# Chevron angle from faceted three-dimensional islands

## Problem

An InAs island on GaAs(001) is bounded by two opposite facets, assumed to be $(113)$ and $(\bar1\bar13)$. Fast electrons travel along an azimuth contained in both facets, pass through the island and form transmission spots on a screen.

(a) Express the intensity near a transmission spot through the shape of the island.

(b) Show that a flat facet produces a streak along its own normal, and find the condition for the streak to lie on the screen.

(c) Show that two facets of inclination $b$ produce streaks at $+b$ and $-b$ from the surface normal, so that the full chevron angle is $2b$.

(d) Verify the result on an island whose shape transform can be integrated in closed form.

(e) Evaluate the angle for the stated facets.

## Premises and conventions

**Axes.** The unit vector $\hat x$ points along the beam, $\hat z$ along the outward substrate normal, and $\hat y$ completes the orthogonal set. The beam is parallel to the surface, so its glancing angle is set to zero. The screen is perpendicular to $\hat x$ at distance $D$.

**Scattering.** Each electron scatters once and elastically. Refraction and absorption are left out. The incident wave vector is $k\hat x$, the scattered one is $\mathbf k_f$ with $|\mathbf k_f|=k$, and $\mathbf q=\mathbf k_f-k\hat x$. The scattering phase is $e^{-i\mathbf q\cdot\mathbf r}$. Reciprocal lattice vectors $\mathbf G$ include the factor $2\pi$, so $e^{-i\mathbf G\cdot\mathbf R}=1$ for every lattice vector $\mathbf R$.

**Island.** The island is a perfect, unstrained cubic crystal whose cube axes are parallel to those of the substrate. It fills a convex polyhedron $\Omega$ with flat faces. Face $f$ has outward unit normal $\hat n_f$, area $A_f$ and perimeter $P_f$. No two faces that contain the beam direction are parallel to each other. Scattering from the island alone is considered.

**Inclination.** The angle $b$ between a facet and the substrate is the angle between their outward normals, with $0<b<\pi/2$:

$$\cos b=\hat n_f\cdot\hat z .$$

**Limits.** Three limits are taken in this order: $k\to\infty$ with $D/k$ fixed; lattice parameter $a\to0$ at fixed island size; and finally large distance from the spot in reciprocal space. The final limit describes the tail of a spot, where a streak can be told from the central maximum.

## Solution

### (a) Intensity near a transmission spot

**Step 1: from reciprocal space to the screen.** Split $\mathbf q$ into $q_x\hat x$ and a part $\mathbf q_\perp$ perpendicular to the beam. Elastic scattering requires $(k+q_x)^2+q_\perp^2=k^2$. The forward solution is

$$q_x=\sqrt{k^2-q_\perp^2}-k=-\frac{q_\perp^2}{\sqrt{k^2-q_\perp^2}+k}.$$

At fixed $\mathbf q_\perp$ this tends to zero as $k\to\infty$. The Ewald sphere therefore becomes the plane $q_x=0$.

The scattered ray reaches the screen at the transverse position

$$\mathbf X=D\,\frac{\mathbf q_\perp}{\sqrt{k^2-q_\perp^2}}\;\longrightarrow\;\frac{D}{k}\,\mathbf q_\perp .$$

The screen thus shows the plane $q_x=0$ multiplied by one constant factor. This mapping preserves angles. In particular, the direction $\hat z$ in reciprocal space appears on the screen as the direction of the surface normal.

**Step 2: from the lattice sum to the shape transform.** Let $\Phi(\mathbf q)$ be the scattering amplitude of one unit cell. The island's amplitude is

$$\mathcal A(\mathbf q)=\Phi(\mathbf q)\sum_{\mathbf R\in\Omega}e^{-i\mathbf q\cdot\mathbf R}.$$

Choose an allowed reflection $\mathbf G$ with $G_x=0$ and write $\mathbf q=\mathbf G+\mathbf s$. Since $e^{-i\mathbf G\cdot\mathbf R}=1$,

$$\mathcal A(\mathbf G+\mathbf s)=\Phi(\mathbf G+\mathbf s)\sum_{\mathbf R\in\Omega}e^{-i\mathbf s\cdot\mathbf R}.$$

Let $V_c$ be the cell volume. For fixed $\mathbf s$ and $a\to0$, the sum multiplied by $V_c$ is a Riemann sum and converges to

$$S(\mathbf s)=\int_\Omega e^{-i\mathbf s\cdot\mathbf r}\,d^3r .$$

The cell amplitude is taken as a continuous function of $a\mathbf q$. Its argument changes by $a\mathbf s\to0$, so $\Phi$ keeps its value at the reflection. Up to a factor independent of $\mathbf s$, the intensity around the spot is

$$I(\mathbf s)\propto|S(\mathbf s)|^2,\qquad s_x=0 .$$

The same shape transform surrounds each allowed reflection in the plane $q_x=0$. The streak directions are therefore the same at all these spots.

### (b) A facet produces a streak along its normal

**Step 3: convert the volume integral to face integrals.** For constant $\mathbf s\neq0$,

$$\nabla\cdot\left(\mathbf s\,e^{-i\mathbf s\cdot\mathbf r}\right)=-i s^2e^{-i\mathbf s\cdot\mathbf r},\qquad s=|\mathbf s|.$$

Integrate over $\Omega$ and apply the divergence theorem. Because $1/(-i)=i$,

$$S(\mathbf s)=\frac{i}{s^2}\sum_f(\mathbf s\cdot\hat n_f)\,J_f(\mathbf s),\qquad J_f(\mathbf s)=\int_f e^{-i\mathbf s\cdot\mathbf r}\,dA .$$

**Step 4: bound a face integral.** Let $\mathbf t_f=\mathbf s-(\mathbf s\cdot\hat n_f)\hat n_f$ be the part of $\mathbf s$ lying in face $f$. On this face $\hat n_f\cdot\mathbf r$ is constant, so the normal part of $\mathbf s$ contributes a constant phase. Two cases follow.

- If $\mathbf t_f=0$, the integrand has constant phase and $|J_f|=A_f$.
- If $\mathbf t_f\ne0$, apply the two-dimensional divergence theorem to $\mathbf t_f e^{-i\mathbf t_f\cdot\mathbf r}$ within the face. With $\hat m$ the outward normal of the perimeter in that plane,

$$|J_f|=\frac{1}{t_f^2}\left|\oint_{\partial f}(\mathbf t_f\cdot\hat m)e^{-i\mathbf t_f\cdot\mathbf r}\,dl\right|\le\frac{P_f}{|\mathbf t_f|}.$$

**Step 5: follow a direction that is no face normal.** Set $\mathbf s=\sigma\hat u$ with $\sigma>0$ and $\hat u\perp\hat x$. Let $\alpha_f$ be the angle between $\hat u$ and $\hat n_f$. If $\hat u$ is not parallel or antiparallel to any face normal, every $\sin\alpha_f$ is positive. Steps 3 and 4 give

$$\sigma|S(\sigma\hat u)|\le\sum_f|\cos\alpha_f|\,\frac{P_f}{\sigma\sin\alpha_f}\longrightarrow0 .$$

Hence $\sigma^2|S|^2\to0$ along such a direction.

**Step 6: follow a facet normal.** Let facet $g$ contain the beam direction, so $\hat n_g\cdot\hat x=0$. The entire line $\mathbf s=\sigma\hat n_g$ then lies in the plane $s_x=0$ and is visible on the screen. To resolve the profile across this line, write

$$\mathbf s=\sigma\hat n_g+\boldsymbol\tau,\qquad \boldsymbol\tau\perp\hat n_g,\quad \boldsymbol\tau\perp\hat x,$$

and keep $\boldsymbol\tau$ fixed while $\sigma\to\infty$.

For another face $f$, let $\alpha_f$ now denote the angle between $\hat n_g$ and $\hat n_f$. The premise on parallel faces gives $\sin\alpha_f>0$. The in-face component obeys $|\mathbf t_f|\ge\sigma\sin\alpha_f-|\boldsymbol\tau|$, which grows without bound, so $J_f\to0$. Its prefactor in $\sigma S$ satisfies

$$\sigma\,\frac{|\mathbf s\cdot\hat n_f|}{s^2}\le\frac{\sigma}{s}\le1 .$$

Every other face therefore contributes zero to the limit of $\sigma S$.

For facet $g$ itself the prefactor is

$$\sigma\,\frac{\mathbf s\cdot\hat n_g}{s^2}=\frac{\sigma^2}{\sigma^2+\tau^2}\longrightarrow1 ,$$

while $|J_g|$ does not depend on $\sigma$. The result is

$$\boxed{\;\lim_{\sigma\to\infty}\sigma^2\,|S(\sigma\hat n_g+\boldsymbol\tau)|^2=\left|\int_g e^{-i\boldsymbol\tau\cdot\mathbf r}\,dA\right|^2\;}$$

**Step 7: locate the centre of the streak.** At $\boldsymbol\tau=0$ the right-hand side equals $A_g^2$. For $\boldsymbol\tau\ne0$ it is smaller: $\boldsymbol\tau$ lies in the facet, so the phase $\boldsymbol\tau\cdot\mathbf r$ varies over the facet and the unit phase factors do not add in full. The ridge of intensity is therefore centred on the line through the spot along $\hat n_g$.

For a rectangular facet of length $L$ along the beam and slant length $\ell$ across it,

$$\left|\int_g e^{-i\boldsymbol\tau\cdot\mathbf r}\,dA\right|^2=L^2\ell^2\left[\frac{\sin(\tau\ell/2)}{\tau\ell/2}\right]^2 .$$

Its first zeros lie at $\tau=\pm2\pi/\ell$, independent of $\sigma$. This is a reciprocal rod of constant limiting width, parallel to the facet normal.

**Step 8: state the azimuth condition.** If a facet does not contain the beam direction, then $\hat n_f\cdot\hat x\ne0$. Its normal line through the spot meets the plane $s_x=0$ at the spot itself and nowhere else. Such a facet does not supply a streak direction on the screen. The pair of facets responsible for the chevron must both contain the beam azimuth.

### (c) The chevron angle

**Step 9: write the two facet normals.** Each normal is perpendicular to $\hat x$ and therefore lies in the $yz$ plane. Its $z$ component is $\cos b$. Unit length fixes the magnitude of its $y$ component as $\sin b$, and the opposite facets take opposite signs:

$$\hat n_\pm=\pm\sin b\,\hat y+\cos b\,\hat z .$$

By Step 6 the streaks follow these two normals. By Step 1 the screen preserves their angles. Measured from the surface normal, they lie at $+b$ and $-b$.

**Step 10: find the full opening.** The dot product of the two facet normals is

$$\hat n_+\cdot\hat n_-=\cos^2b-\sin^2b=\cos2b .$$

Since $0<2b<\pi$, the angle between the arms is

$$\boxed{\;\chi=2b=2\arccos(\hat n_+\cdot\hat z)\;}$$

This is the angular opening that contains the surface normal.

**Step 11: continue the streaks through the spot and add the base streak.** The shape function of $\Omega$ is real, so $S(-\mathbf s)=S(\mathbf s)^*$ and $|S(-\mathbf s)|^2=|S(\mathbf s)|^2$. Each streak continues through its spot. The two arms above the spot form one chevron of opening $2b$, and the two below it form its inverted copy.

A flat island base has normal $-\hat z$ and also contains the beam direction. Step 6 assigns it a streak along the surface normal. This third line bisects the chevron and leaves the directions of the facet streaks unchanged.

### (d) Verification on a triangular ridge

**Step 12: define the ridge.** Let the island have length $L$ along $\hat x$ and a triangular cross-section with corners $(y,z)=(-w,0)$, $(w,0)$ and $(0,h)$, where

$$h=w\tan b,\qquad \ell=\frac{w}{\cos b}.$$

Its two sloping faces have the normals $\hat n_\pm$. On the screen plane $s_x=0$, the integral over $x$ gives $S=LT$, where $T$ is the two-dimensional transform of the triangle.

**Step 13: integrate along a facet normal.** For $\mathbf s=\sigma\hat n_+$, use the coordinate $u=\hat n_+\cdot\mathbf r$. The corner $(-w,0)$ has $u=-d$, while the other two corners have $u=d$, with $d=w\sin b$. The chord at fixed $u$ grows linearly from zero to $\ell$. Therefore

$$T(\sigma\hat n_+)=\int_{-d}^{d}\frac{\ell(u+d)}{2d}e^{-i\sigma u}\,du .$$

Integration by parts gives

$$T(\sigma\hat n_+)=\frac{i\ell}{\sigma}\left[e^{-i\sigma d}-\frac{\sin(\sigma d)}{\sigma d}\right].$$

With $\xi=\sigma d$, the squared magnitude is

$$|T(\sigma\hat n_+)|^2=\frac{\ell^2}{\sigma^2}\left[1-\frac{\sin2\xi}{\xi}+\frac{\sin^2\xi}{\xi^2}\right].$$

The bracket tends to 1 as $\xi\to\infty$. Hence $\sigma^2|S|^2\to L^2\ell^2=A_g^2$, as required by Step 6. Reflection in $y$ gives the same result along $\hat n_-$.

**Step 14: compare a direction without a facet normal.** Along $\hat y$ the chord at fixed $y$ is $h(1-|y|/w)$, so

$$T(\sigma\hat y)=2h\int_0^w\left(1-\frac yw\right)\cos(\sigma y)\,dy
=wh\left[\frac{\sin(\sigma w/2)}{\sigma w/2}\right]^2 .$$

This implies

$$\sigma^2|T(\sigma\hat y)|^2\le\frac{16h^2}{w^2\sigma^2}\longrightarrow0 .$$

The intensity along the facet normal falls as $\sigma^{-2}$ to leading order, while that along $\hat y$ is bounded by a multiple of $\sigma^{-4}$. The facet normal is thus a streak direction and $\hat y$ is not.

Along the facet normal, $\sigma^2|T|^2/\ell^2$ settles towards 1 with shrinking oscillations, whereas along $\hat y$ it dies away in successively lower humps. Both are plotted against $\sigma w$ for a ridge with $b=$ 25.24 degrees, the inclination of the assumed 113 facets.

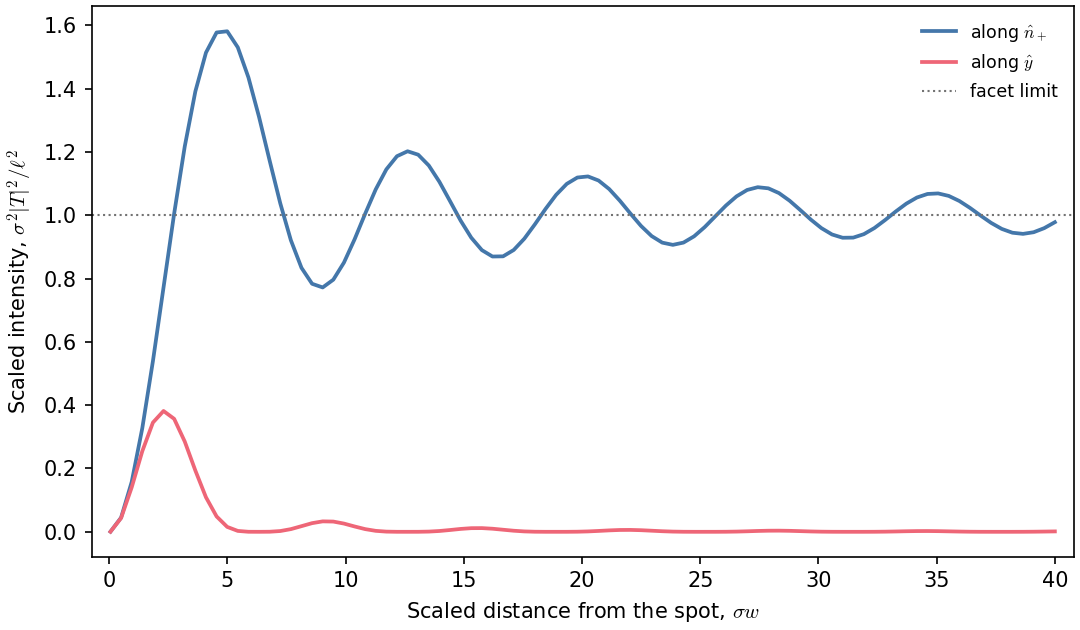

### (e) Numerical illustration: InAs islands with assumed 113 facets

**Step 15: check the beam azimuth.** In a cubic lattice the normal to $(hkl)$ is parallel to $[hkl]$. For the two assumed facets,

$$[1,1,3]\times[-1,-1,3]=[6,-6,0]\parallel[1\bar10].$$

The beam must run along $[1\bar10]$ or its reverse to lie in both facets.

**Step 16: evaluate the angle.** The substrate normal is $[001]$, hence

$$\cos b=\frac{[1,1,3]\cdot[0,0,1]}{\sqrt{1^2+1^2+3^2}}=\frac{3}{\sqrt{11}},\qquad \tan b=\frac{\sqrt2}{3}.$$

The inclination is $b=$ 25.24 degrees. The streaks lie at plus and minus this angle from the surface normal, and the full chevron angle is

**$2b=$ 50.48 degrees.**

The dot product of the two facet normals gives the same opening:

$$\cos2b=\frac{-1-1+9}{11}=\frac{7}{11}.$$

**Step 17: convert the angle to a distance on the screen.** At a distance $v$ from the spot, measured along the surface normal, the arms lie at $y=\pm v\tan b$. Their separation is $2v\tan b$. For a chosen $v=$ 5 mm, the separation is 4.71 mm.

These values belong to the model with assumed 113 facets, an unstrained cubic island and the stated kinematic premises.